# Can a few sheets of charge show why the peak field in the sodium-free layer at an anodic bond is twice $V/x_d$?

**Question**

I bond a bare silicon wafer to a sputtered borosilicate film 3 µm thick, which sits on a second silicon wafer. The bare wafer is the anode, at 50 V relative to the other. Sodium drifts away from the bonded face and the anode supplies no ions to replace it. The anions stay where they are, with charge density $-eN$. The layer is then said to end up with

$$x_d=\sqrt{\frac{2\varepsilon V}{eN}},\qquad E_{\text{peak}}=2\,\frac{V}{x_d}.$$

Why does the layer stop growing, and why is the field at the bonded face twice $V/x_d$? Is there a model with a handful of charges that gives both formulas without approximation?

---

**Answer**

Two charged planes are enough. One plane satisfies both formulas at one voltage. A second plane adds a second voltage, and so tests the square root as well.

## Premises

Let $x$ run from the bonded face ($x=0$, anode) to the cathode ($x=L$). The field $E$ is positive when it points towards the cathode, the cathode is at zero potential, and $e>0$. The model assumes the following:

- The problem is one-dimensional, the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform, and the whole voltage $V$ falls across the glass.
- The film starts neutral, with $N$ mobile sodium ions per volume balancing the fixed charge $-eN$. The sodium density nowhere exceeds $N$.
- The anode supplies no ions. The cathode removes the sodium that reaches it, so no charge layer builds up there.
- Thermal diffusion is left out. The state is final when no sodium can move to a place of lower potential.

For numbers I use a model film with assumed $\varepsilon_r=$ 6 and an assumed mobile sodium density $N=$ 1 × 10¹⁸ cm⁻³. The lengths and fields below belong to this model film.

## The two-plane model

Cut the glass next to the anode into two cells of width $a$. Gather the anion charge of each cell into a plane at the cell's centre, so the planes lie at $x=a/2$ and $x=3a/2$. Each carries the fixed charge $-\sigma$ per area, with $\sigma=eNa$, and at the start an equal amount of sodium charge.

Let $f_1$ and $f_2$ be the fractions of sodium that have left the two planes, each between 0 and 1. The net charges are then $-\sigma f_1$ and $-\sigma f_2$. The rest of the film is neutral and still holds mobile sodium.

**The field in the rest of the film is zero.** A field towards the cathode would drive more sodium out. A field towards the anode would drive sodium back into the vacancies of the planes. Neither state is final.

Gauss's law, applied from the field-free region back towards the anode, gives

$$E_1=\frac{\sigma f_2}{\varepsilon}\quad\text{between the planes},\qquad E_0=\frac{\sigma (f_1+f_2)}{\varepsilon}\quad\text{between anode and first plane}.$$

The first region is $a/2$ wide and the second is $a$ wide, so

$$V=E_0\frac a2+E_1a=V_1\,(f_1+3f_2),\qquad V_1=\frac{\sigma a}{2\varepsilon}=\frac{eNa^2}{2\varepsilon}.$$

**Which plane empties first?** The second plane is at zero potential, and the first is at $E_1a=\sigma a f_2/\varepsilon$. If $f_2>0$, the first plane is at the higher potential, and any sodium left on it would move away. Hence $f_2>0$ requires $f_1=1$, and the solution is

- for $0\le V\le V_1$: $f_1=V/V_1$ and $f_2=0$;
- for $V_1\le V\le 4V_1$: $f_1=1$ and $f_2=(V/V_1-1)/3$.

One cell is empty at $V_1$, and two are empty at $4V_1$. Four times the voltage gives twice the thickness, which is the square-root law.

**Check both formulas at $V=4V_1$.** The emptied thickness is $2a$, and

$$\sqrt{\frac{2\varepsilon\cdot 4V_1}{eN}}=\sqrt{4a^2}=2a,\qquad \frac{2\cdot 4V_1}{2a}=\frac{4V_1}{a}=\frac{2\sigma}{\varepsilon}=E_0 .$$

Both hold as identities. At $V=V_1$ the same check gives thickness $a$ and field $\sigma/\varepsilon$.

## Numbers for your film

The cell width $a$ sets the resolution of the model and is not an atomic distance. I choose it so that the second plane has just emptied at 50 V, which means $4V_1=V$ and

$$a=\sqrt{\frac{\varepsilon V}{2eN}} .$$

This gives $a=$ 91.0 nm. Each plane has lost 9.10 × 10¹² sodium ions per cm². The fields are

- $E_0=$ 549 V/µm over the first $a/2$, a drop of 25 V;
- $E_1=$ 275 V/µm over the next $a$, a drop of 25 V;
- zero from the second plane to the cathode.

The drops add up to the applied voltage. The emptied thickness is $2a=$ 182 nm, which is less than the film thickness, so a neutral remainder does exist.

## The general statement

Now let the anion charge be spread evenly. In the emptied layer Poisson's equation reads $dE/dx=-eN/\varepsilon$, and the field vanishes at the layer's edge $x_d$. Therefore

$$E(x)=\frac{eN}{\varepsilon}(x_d-x),\qquad V=\int_0^{x_d}E\,dx=\frac{eNx_d^2}{2\varepsilon}.$$

The second equation gives $x_d$. The first gives $E(0)=eNx_d/\varepsilon$, which is twice $V/x_d$. The factor 2 is geometric: the field falls linearly to zero, so its mean over the layer, $V/x_d$, is half its peak.

The linear fall of the field to zero, which puts the mean at half the peak, is plotted here for the model film at 50 V, with $\varepsilon_r=$ 6 and $N=$ 1 × 10¹⁸ cm⁻³, together with the field of the two-plane model. The two-plane field starts from the same peak, drops in a step at each plane, and equals $V/x_d$ between the planes.

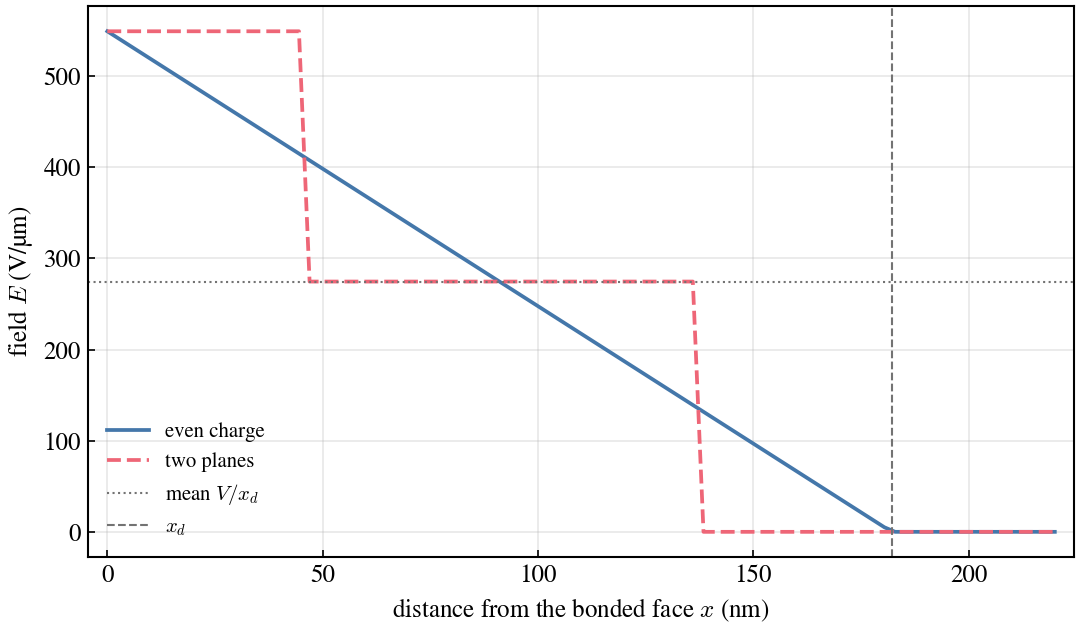

For the model film $x_d=$ 182 nm and $E(0)=$ 549 V/µm. Here is the potential in both models at 50 V:

| Position | Two planes (V) | Even charge (V) |
|---|---|---|
| $0$ (bonded face) | 50 | 50 |
| $a/2$ (first plane) | 25 | 28.1 |
| $a$ (cell boundary) | 12.5 | 12.5 |
| $3a/2$ (second plane) | 0 | 3.12 |
| $2a$ (edge of layer) | 0 | 0 |

The potentials agree at the cell boundaries and differ inside the cells. The fields agree at the boundaries too: both models give $2\sigma/\varepsilon$, $\sigma/\varepsilon$ and 0 at $x=0$, $a$ and $2a$.

## Why so few planes suffice

With no field in the remainder, a negative charge $-q$ per area at depth $s$ adds a field $q/\varepsilon$ between the anode and $s$. It therefore adds the voltage $qs/\varepsilon$. The total voltage depends on the charge through the sum of $qs$, its first moment. Gathering an evenly charged cell into its central plane changes neither the charge nor the first moment, so $E(0)$ and $V$ stay the same.

For $n$ emptied planes this gives

$$V=\frac{\sigma a}{\varepsilon}\sum_{j=1}^{n}\left(j-\tfrac12\right)=\frac{\sigma a n^2}{2\varepsilon}=\frac{eN(na)^2}{2\varepsilon},$$

which is the general formula with $x_d=na$, for any whole number $n$ of emptied cells that fits in the film.

The central position matters. With the planes at $a,2a,\dots,na$ the sum would be $n(n+1)/2$, and the voltage would be too large by the factor $(n+1)/n$. For two planes that factor is $3/2$.

## Between the matching voltages

Suppose $n$ planes are empty and the next has lost a fraction $f$ of its sodium. Define the thickness by the missing charge, $X=(n+f)a$. Then

$$\frac{V}{V_1}=n^2+(2n+1)f=\left(\frac{X}{a}\right)^2+f(1-f).$$

The extra term vanishes at $f=0$ and $f=1$, where the models match. In between, the plane model gives a thinner layer. At half your voltage $V/V_1=2$, so $f_1=1$ and $f_2=1/3$:

| Voltage (V) | $X$, planes (nm) | $x_d$, even charge (nm) | Peak, planes (V/µm) | Peak, even charge (V/µm) |
|---|---|---|---|---|
| 12.5 | 91.0 | 91.0 | 275 | 275 |
| 25 | 121 | 129 | 366 | 388 |
| 50 | 182 | 182 | 549 | 549 |

In the middle row the planes give a thickness 5.72 % below the even-charge value. Finer cells remove this difference. Since $f(1-f)\le 1/4$ and $(x_d/a)^2=V/V_1$,

$$0\le 1-\left(\frac{X}{x_d}\right)^2\le\frac{V_1}{4V},$$

and $V_1\propto a^2$ goes to zero with the cell width at fixed $V$.

## Why the layer stops growing

Return to the even charge and take an earlier moment, when the emptied layer has thickness $X<x_d$ and the remainder is neutral. Let $E_r$ be the uniform field in the remainder. The field in the layer is $E_r+eN(X-x)/\varepsilon$, and integrating over the whole film gives

$$V=E_rL+\frac{eNX^2}{2\varepsilon}\quad\Longrightarrow\quad E_r=\frac VL\left(1-\frac{X^2}{x_d^2}\right).$$

At the start $X=0$ and the whole film has the field $V/L=$ 16.7 V/µm. While $X<x_d$, $E_r$ is positive and carries sodium towards the cathode, so the layer grows. At $X=x_d$ the driving field is gone, because the layer carries the whole voltage.

Meanwhile the field at the bonded face, $E_r+eNX/\varepsilon$, changes with $X$ at the rate $(eN/\varepsilon)(1-X/L)$. This is positive for $X<L$, so $E_{\text{peak}}$ is the highest field of the whole process as well as the highest in the final layer. In the model film it is 33.0 times the starting field.

## What the assumed sodium density does

The thickness varies as $N^{-1/2}$ and the peak field as $N^{1/2}$. Four times the mobile sodium halves the layer and doubles the field at the bonded face.

The formulas also need $x_d<L$, that is

$$N>\frac{2\varepsilon V}{eL^2}.$$

For your thickness and voltage, with the assumed permittivity, the bound is 3.68 × 10¹⁵ cm⁻³. Below it the sodium runs out before the layer can take up the whole voltage, and a field remains at the cathode.